\section*{Fringe contrast when the phase spread is not purely Lorentzian}

\textbf{Student:} Your mean transmittance assumes a Lorentzian phase spread. Why should the shape matter, if the width is right?

\textbf{Lecturer:} Find where it enters. Take a lossless plane-parallel layer with fixed interface power transmittances $T_1,T_2$ and internal reflection amplitudes $r_1,r_2$. Let $p=|r_1r_2|$, $0<p<1$, and let $\phi$ be the round-trip phase including reflection phases. Then
\begin{equation}
T(\phi)=\frac{T_1T_2}{1-2p\cos\phi+p^2}
=\frac{T_1T_2}{1-p^2}\Bigl[1+2\sum_{m\ge1}p^m\cos m\phi\Bigr].
\end{equation}
A Lorentzian centred on $\delta$ with half width $G>0$ at half maximum gives $\langle\cos m\phi\rangle=e^{-mG}\cos m\delta$. With $g=e^{-G}$ and $q=pg$, the series stays geometric:
\begin{equation}
\bar T_0(\delta)=\frac{T_1T_2}{1-p^2}\,\frac{1-q^2}{1-2q\cos\delta+q^2}.
\end{equation}
The shape enters at $e^{-mG}=g^m$.

\textbf{Student:} And if the thickness also varies across the spot?

\textbf{Lecturer:} Add an independent Gaussian phase deviation with zero mean and standard deviation $s$. Harmonic $m$ gains the factor $e^{-m^2s^2/2}=1-m^2s^2/2+\dots$. Since $-m^2\cos m\delta$ is the second derivative of $\cos m\delta$,
\begin{equation}
\bar T=\bar T_0+\frac{s^2}{2}\,\frac{d^2\bar T_0}{d\delta^2}+O(s^4).
\end{equation}

\textbf{Student:} That looks as if it depends on everything.

\textbf{Lecturer:} Try the contrast. At fixed $G$ and $s$, define
\begin{equation}
V=\frac{\bar T(0)-\bar T(\pi)}{\bar T(0)+\bar T(\pi)},\qquad V_0=\frac{2q}{1+q^2},
\end{equation}
where $V_0$ is the value at $s=0$. Apart from a common factor, the two means are
\begin{equation}
\frac{1}{(1-q)^2}-\frac{qs^2}{(1-q)^4},\qquad
\frac{1}{(1+q)^2}+\frac{qs^2}{(1+q)^4}.
\end{equation}
Expanding their contrast to order $s^2$ gives
\begin{equation}
V=V_0-\frac{qs^2}{1+q^2}+O(s^4)=V_0\Bigl(1-\frac{s^2}{2}\Bigr)+O(s^4).
\end{equation}
The relative correction contains neither $p$ nor $G$.

\textbf{Student:} Then I'll just enlarge $G$ by $s^2/2$.

\textbf{Lecturer:} That changes $V_0$ by the relative amount
\begin{equation}
-\frac{s^2}{2}\,\frac{1-q^2}{1+q^2}
\end{equation}
to the same order. The extra factor is below one, so you would undercorrect.

Enlarging $G$ by $s^2/2$ replaces the constant relative loss $s^2/2$ by one that shrinks as $q$ grows; both are plotted against $q$ at fixed $s=$ 0.145, together with the loss from the full Gaussian average. At small $q$ the three nearly agree. Towards large $q$ the full average also drops below $s^2/2$, where the expansion in $s$ becomes less accurate, but it stays well above the loss obtained by enlarging $G$.

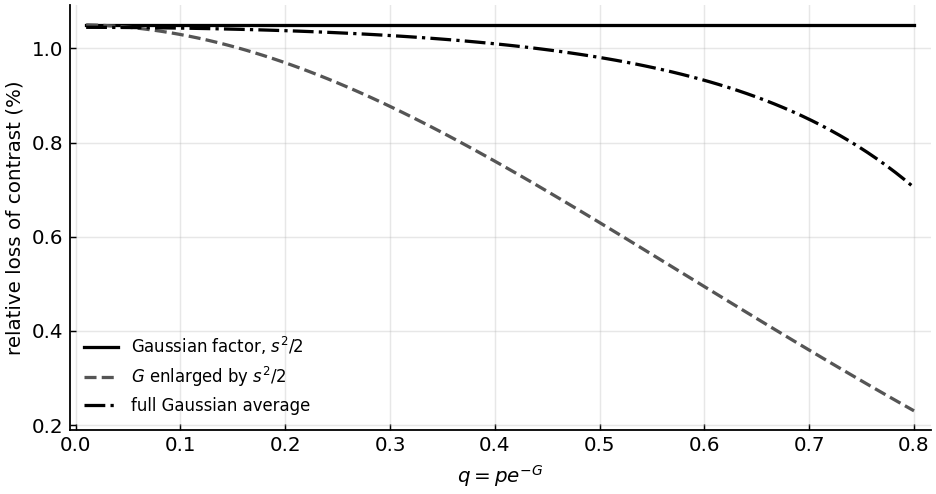

\textbf{Student:} Is any of this visible in a thick SiO$_2$ membrane?

\textbf{Lecturer:} Take a model membrane in vacuum at normal incidence and 633 nm. Its assumed parameters are a constant index $n=$ 1.46, mean thickness $d=$ 20000 nm, thickness standard deviation $\sigma_d=$ 5 nm, and a Lorentzian source half width $w=$ 7 cm$^{-1}$ in vacuum wavenumber. The detector adds intensities, and each patch acts as a parallel plate. To first order in the two deviations,
\begin{equation}
p=\Bigl(\frac{n-1}{n+1}\Bigr)^2,\qquad G=4\pi ndw,\qquad s=\frac{4\pi n\sigma_d}{\lambda}.
\end{equation}
Thus $G=$ 0.257 and $s=$ 0.145. The Lorentzian contrast is 5.405\%, and the corrected one is 5.348\%.

\textbf{Student:} So the relative loss is $s^2/2$?

\textbf{Lecturer:} Yes: 1.050\%. Averaging over the Gaussian without expanding gives 1.044\%. For this model, that is the fraction of the Lorentzian contrast lost to the thickness spread.